## Premises and conventions

The magnetisation $\mathbf M(\mathbf r,t)$ is a classical field of variable length in a cubic ferromagnet of large volume with periodic boundaries. Vectors of spin space are bold, $i$ labels their components, and $j$ labels directions in the crystal. Repeated indexes are summed. SI units are used, and $\gamma>0$.

The derivation rests on these premises.

1. The free energy $W[\mathbf M]$ contains isotropic exchange, a cost for changing the length of $\mathbf M$, and the energy in a uniform applied field $H_0\hat{\mathbf z}$ with $H_0\ge 0$. Anisotropy and dipolar energy are left out of $W$.
2. The temperature is uniform and constant, so relaxation cannot raise $W$.
3. Relaxation is linear in the thermodynamic force. Its coefficients are scalars in spin space and do not depend on $\mathbf M$.
4. The relaxation kernel is a sum of two parts. The exchange part conserves the total magnetic moment. The relativistic part, due to spin-orbit and similar couplings, need not conserve it. Each part by itself obeys premise 2.
5. Fields vary slowly in space compared with the range of the kernel, and the kernel has a finite second moment.

## Effective field

The free energy is

$$W=\mu_0\int\left[\frac{\ell^2}{2}(\partial_j\mathbf M)\cdot(\partial_j\mathbf M)+\frac{(M^2-M_s^2)^2}{8\chi M_s^2}-\mathbf M\cdot H_0\hat{\mathbf z}\right]d^3r .$$

Here $\ell$ is a length, $\chi>0$ is the dimensionless longitudinal susceptibility at $H_0=0$, and $M_s$ is the equilibrium magnetisation at $H_0=0$. The effective field is defined by $\delta W=-\mu_0\int\mathbf H\cdot\delta\mathbf M\,d^3r$. Integrating the exchange term by parts, with no boundary term because of periodicity, gives

$$\mathbf H=H_0\hat{\mathbf z}+\ell^2\nabla^2\mathbf M-\frac{M^2-M_s^2}{2\chi M_s^2}\,\mathbf M .$$

All three components of $\mathbf M$ are free, so equilibrium requires $\mathbf H=0$. For $\mathbf M=M_0\hat{\mathbf z}$ this condition reads

$$H_0=\frac{M_0^2-M_s^2}{2\chi M_s^2}\,M_0 .$$

At $H_0=0$ the magnetised solution has $M_0=M_s$.

The reversible motion is precession, $-\gamma\mu_0\mathbf M\times\mathbf H$. It leaves $W$ unchanged, since $\mathbf H\cdot(\mathbf M\times\mathbf H)=0$. At $H_0=0$ it also conserves the total moment: the last term of $\mathbf H$ is parallel to $\mathbf M$, and the exchange term gives a divergence,

$$\mathbf M\times\nabla^2\mathbf M=\partial_j(\mathbf M\times\partial_j\mathbf M).$$

## Onsager relaxation and spin conservation

Let $\mathbf R$ be the irreversible part of $\partial_t\mathbf M$. The force conjugate to $\mathbf M$ is $\mu_0\mathbf H$. Premise 3 and translation symmetry give

$$\mathbf R(\mathbf r)=\int K(\mathbf s)\,\mathbf H(\mathbf r-\mathbf s)\,d^3s ,$$

where the factor $\mu_0$ is absorbed in $K$. Components of $\mathbf M$ at two points have the same parity under time reversal, and $K$ does not depend on $\mathbf M$. Onsager reciprocity therefore requires $K(\mathbf s)=K(-\mathbf s)$.

For a field proportional to $e^{i\mathbf k\cdot\mathbf r}$ the response is $\mathbf R=\Lambda(\mathbf k)\mathbf H$, with

$$\Lambda(\mathbf k)=\int K(\mathbf s)\cos(\mathbf k\cdot\mathbf s)\,d^3s .$$

Relaxation changes the free energy at the rate $-\mu_0\int\mathbf H\cdot\mathbf R\,d^3r$. By premise 2 this is never positive, so $\Lambda(\mathbf k)\ge 0$ for each part of the kernel.

**Exchange part.** Its contribution to the change of the total moment is

$$\int\mathbf R_e\,d^3r=\left(\int K_e\,d^3s\right)\int\mathbf H\,d^3r .$$

This must vanish for every $\mathbf H$, so $\int K_e\,d^3s=0$ and $\Lambda_e(0)=0$. The first surviving term of the cosine expansion is quadratic. In a cubic crystal the second-moment tensor is a multiple of the unit tensor,

$$\int K_e s_js_l\,d^3s=\frac{\delta_{jl}}{3}\int K_e s^2\,d^3s ,$$

and hence

$$\Lambda_e(k)=\lambda_e k^2,\qquad \lambda_e=-\frac16\int K_e(\mathbf s)\,s^2\,d^3s .$$

Since $\Lambda_e(k)\ge0$, the coefficient satisfies $\lambda_e\ge0$.

**Relativistic part.** No conservation law removes its uniform term. Keeping this leading term gives $\Lambda_r=\int K_r\,d^3s\ge0$.

In real space $k^2$ becomes $-\nabla^2$. Adding precession yields the Baryakhtar equation

$$\boxed{\;\frac{\partial\mathbf M}{\partial t}=-\gamma\mu_0\,\mathbf M\times\mathbf H+\Lambda_r\mathbf H-\lambda_e\nabla^2\mathbf H\;}$$

The coefficient $\Lambda_r$ has the unit s⁻¹, and $\lambda_e$ has the unit m² s⁻¹.

The exchange term has the form of a continuity equation, $R_{e,i}=-\partial_jQ_{ij}$, with the dissipative spin current $Q_{ij}=\lambda_e\partial_jH_i$. The minus sign in front of $\lambda_e\nabla^2\mathbf H$ follows from the second law, as integration by parts shows:

$$\frac{dW}{dt}=-\mu_0\int\left[\Lambda_rH^2+\lambda_e(\partial_j\mathbf H)\cdot(\partial_j\mathbf H)\right]d^3r\le0 .$$

## Linear spin waves

Write $\mathbf M=M_0\hat{\mathbf z}+\mathbf m$ and keep first order in $\mathbf m$. The length changes by $M^2-M_0^2=2M_0m_z$, so transverse components leave it unchanged at this order. With the equilibrium condition, the transverse field of a plane wave is

$$\mathbf h_\perp=-\kappa_k\mathbf m_\perp,\qquad \kappa_k=\frac{H_0}{M_0}+\ell^2k^2 .$$

The equilibrium value of $\mathbf H$ is zero, so the linear precession term is $-\gamma\mu_0M_0\hat{\mathbf z}\times\mathbf h$. The transverse equation becomes

$$\frac{\partial\mathbf m_\perp}{\partial t}=\gamma\mu_0M_0\kappa_k\,\hat{\mathbf z}\times\mathbf m_\perp-(\Lambda_r+\lambda_ek^2)\kappa_k\mathbf m_\perp .$$

Let $m_+=m_x+im_y$. The operation $\hat{\mathbf z}\times$ multiplies $m_+$ by $i$, and therefore

$$\frac{\partial m_+}{\partial t}=(i\omega_k-\Gamma_k)m_+,$$

$$\omega_k=\gamma\mu_0\left(H_0+M_0\ell^2k^2\right),\qquad \Gamma_k=(\Lambda_r+\lambda_ek^2)\kappa_k .$$

The amplitude decays as $e^{-\Gamma_kt}$, and the wave energy, quadratic in the amplitude, decays as $e^{-2\Gamma_kt}$.

The component $m_z$ decouples, because $\hat{\mathbf z}\times\mathbf h$ has no $z$ component. It does not precess, and it decays at the rate

$$\Gamma_k^{\parallel}=(\Lambda_r+\lambda_ek^2)\left[\frac{3M_0^2-M_s^2}{2\chi M_s^2}+\ell^2k^2\right].$$

## Wave-vector-dependent damping

Define the damping parameter of a mode as $\alpha(k)=\Gamma_k/\omega_k$. Since $\omega_k=\gamma\mu_0M_0\kappa_k$, the factor $\kappa_k$ cancels:

$$\boxed{\;\alpha(k)=\alpha_0+\eta k^2,\qquad \alpha_0=\frac{\Lambda_r}{\gamma\mu_0M_0},\qquad \eta=\frac{\lambda_e}{\gamma\mu_0M_0}\;}$$

This definition agrees with the parameter of the Landau–Lifshitz damping term $-(\alpha\gamma\mu_0/M_0)\,\mathbf M\times(\mathbf M\times\mathbf H)$. To first order that term equals $\alpha\gamma\mu_0M_0\mathbf h_\perp$, which corresponds to a transverse relaxation coefficient $\alpha\gamma\mu_0M_0$.

In the isotropic exchange limit the relativistic coefficient vanishes, $\Lambda_r=0$. Then

$$\Gamma_k=\eta k^2\omega_k=\eta\gamma\mu_0k^2\left(H_0+M_0\ell^2k^2\right).$$

The uniform mode, $k=0$, is undamped, as conservation of the total moment by the relaxation requires. The logarithmic slope of the decay rate is

$$\frac{d\ln\Gamma_k}{d\ln k}=2+\frac{2M_0\ell^2k^2}{H_0+M_0\ell^2k^2}.$$

For $H_0>0$ it rises from 2 at small $k$ towards 4 at large $k$, within the long-wavelength theory. At $H_0=0$ it equals 4 for every $k>0$:

$$\boxed{\;\Gamma_k=\eta k^2\omega_k=\lambda_e\ell^2k^4\qquad(\Lambda_r=0,\;H_0=0)\;}$$

The longitudinal rate in the same limit is $\lambda_ek^2(1/\chi+\ell^2k^2)$, which starts as $k^2$. The transverse rate has two further powers of $k$ because the restoring field of a spin wave is itself proportional to $k^2$.

The full transverse decay rate for $H_0>0$ is compared with its small-$k$ law and with the zero-field law in the plot, all at $\Lambda_r=0$, with $k$ in units of $k_H=\ell^{-1}\sqrt{H_0/M_0}$ and the same $\lambda_e$ and $\ell$ for each curve. The full rate follows $k^2$ well below $k_H$ and joins the zero-field $k^4$ line well above it. The two power laws cross at $k=k_H$, where the full rate is twice either of them.

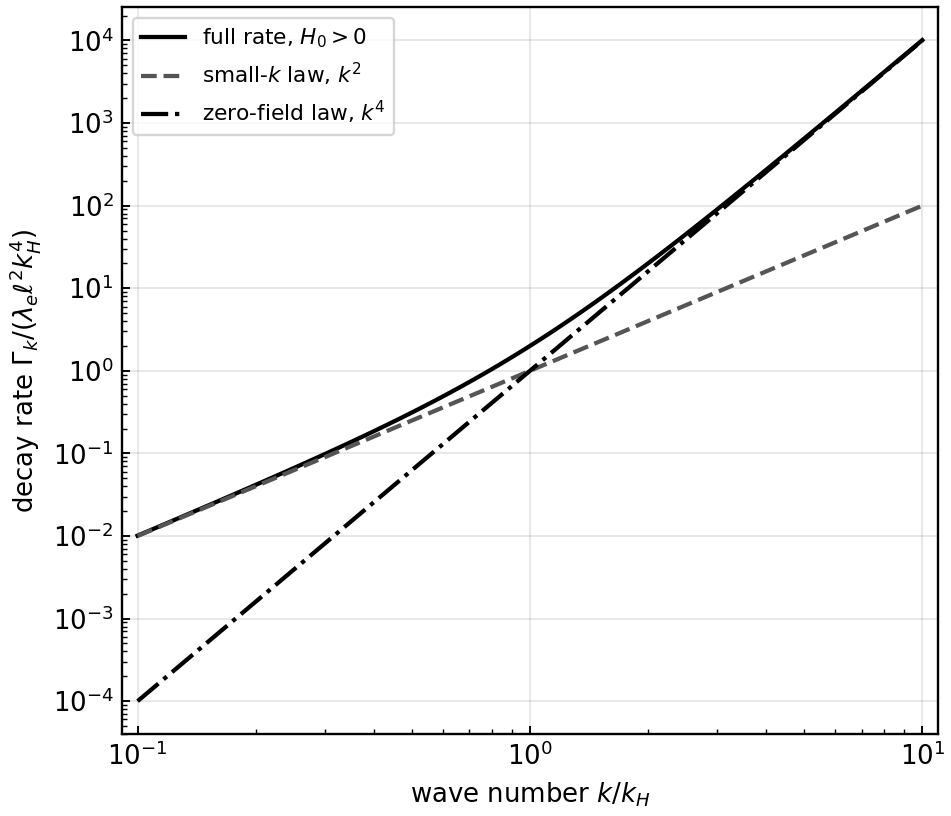

## Illustration: exchange magnons in EuO

**Model.** The Eu sites of rock-salt EuO form a face-centred cubic lattice with four sites per cube. Each site carries an assumed spin $S=7/2$ with an assumed factor $g=$ 2. Nearest neighbours interact through

$$E=-2J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,$$

where $i$ and $j$ now label sites, and each pair is counted once. The model is taken at low temperature with the fully aligned magnetisation, at $H_0=0$ and $\Lambda_r=0$.

The compiled inputs are the lattice constant $a=$ 5.144 Å (Söllinger 2010) and the Curie temperature $T_C=$ 69.3 K (arXiv:1003.2039).

**Exchange constant.** The model's $J$ is fixed by equating its molecular-field Curie temperature to the compiled one. A spin with 12 neighbours has the energy $-\mathbf S\cdot\mathbf B$, with $\mathbf B=24J\langle\mathbf S\rangle$. To first order in $B$,

$$\langle S_z\rangle=\frac{S(S+1)}{3k_BT}B .$$

A spontaneous solution first appears at $k_BT_C=8JS(S+1)$. This gives

$$J=\frac{k_BT_C}{8S(S+1)},$$

which is 0.0474 meV.

**Continuum stiffness.** Set $\mathbf S_i=S\mathbf n(\mathbf r_i)$ with a slowly varying unit vector $\mathbf n$. Apart from a constant, a pair costs $JS^2|\mathbf n_i-\mathbf n_j|^2$. The neighbour vectors $\boldsymbol\delta$ satisfy $\sum_{\boldsymbol\delta}\delta_p\delta_q=2a^2\delta_{pq}$, where $p$ and $q$ label crystal directions. With each pair shared between two sites, the energy per site is $JS^2a^2(\nabla\mathbf n)^2$. Multiplying by the site density $4/a^3$ gives the energy density $A(\nabla\mathbf n)^2$ with

$$A=\frac{4JS^2}{a},\qquad M_0=\frac{4g\mu_BS}{a^3},\qquad \ell^2=\frac{2A}{\mu_0M_0^2}.$$

The last relation follows from comparison with the exchange term of $W$. With $\gamma=g\mu_B/\hbar$, the frequency becomes

$$\hbar\omega_k=2JSa^2k^2 .$$

The model values are $M_0=$ 1.91 × 10⁶ A/m, $\ell=$ 0.562 nm and $2JSa^2=$ 8.78 meV Å².

**Direction of propagation.** Take $\mathbf k$ parallel to $\mathbf M_0$ and to a cube edge. The transverse wave then has $\mathbf k\cdot\mathbf m=0$, so it carries no magnetic charge and produces no magnetostatic field. With periodic boundaries and no static demagnetising field, leaving out the dipolar energy does not alter its linear frequency.

**Decay.** The non-local coefficient is an assumed parameter, $\eta=$ 0.01 nm². It corresponds to $\lambda_e=\eta\gamma\mu_0M_0=$ 4.22 × 10⁻⁹ m²/s. The derived formulas give:

| $k$ (nm⁻¹) | $\alpha(k)$ | $\omega_k$ (s⁻¹) | $\Gamma_k$ (s⁻¹) | $1/\Gamma_k$ (ns) |
|---|---|---|---|---|
| 1 | 0.0100 | 1.33 × 10¹¹ | 1.33 × 10⁹ | 0.750 |
| 2 | 0.0400 | 5.33 × 10¹¹ | 2.13 × 10¹⁰ | 0.0469 |

Doubling $k$ multiplies both $\alpha$ and $\omega_k$ by 4, and therefore multiplies the decay rate by 16.

The long-wavelength step can be checked within the model. The one-magnon energy of the nearest-neighbour Heisenberg ferromagnet is $2JS\sum_{\boldsymbol\delta}(1-\cos\mathbf k\cdot\boldsymbol\delta)$. Along a cube edge it becomes $16JS[1-\cos(ka/2)]$, whose quadratic term is $2JSa^2k^2$. At the two wave numbers of the table, the lattice frequency lies below the continuum one by 0.55 and 2.2 percent.

The amplitude lifetime of the EuO model magnon at $k=$ 1 nm⁻¹ is thus 0.750 ns for the assumed $\eta$, and it scales as $1/(\eta k^4)$.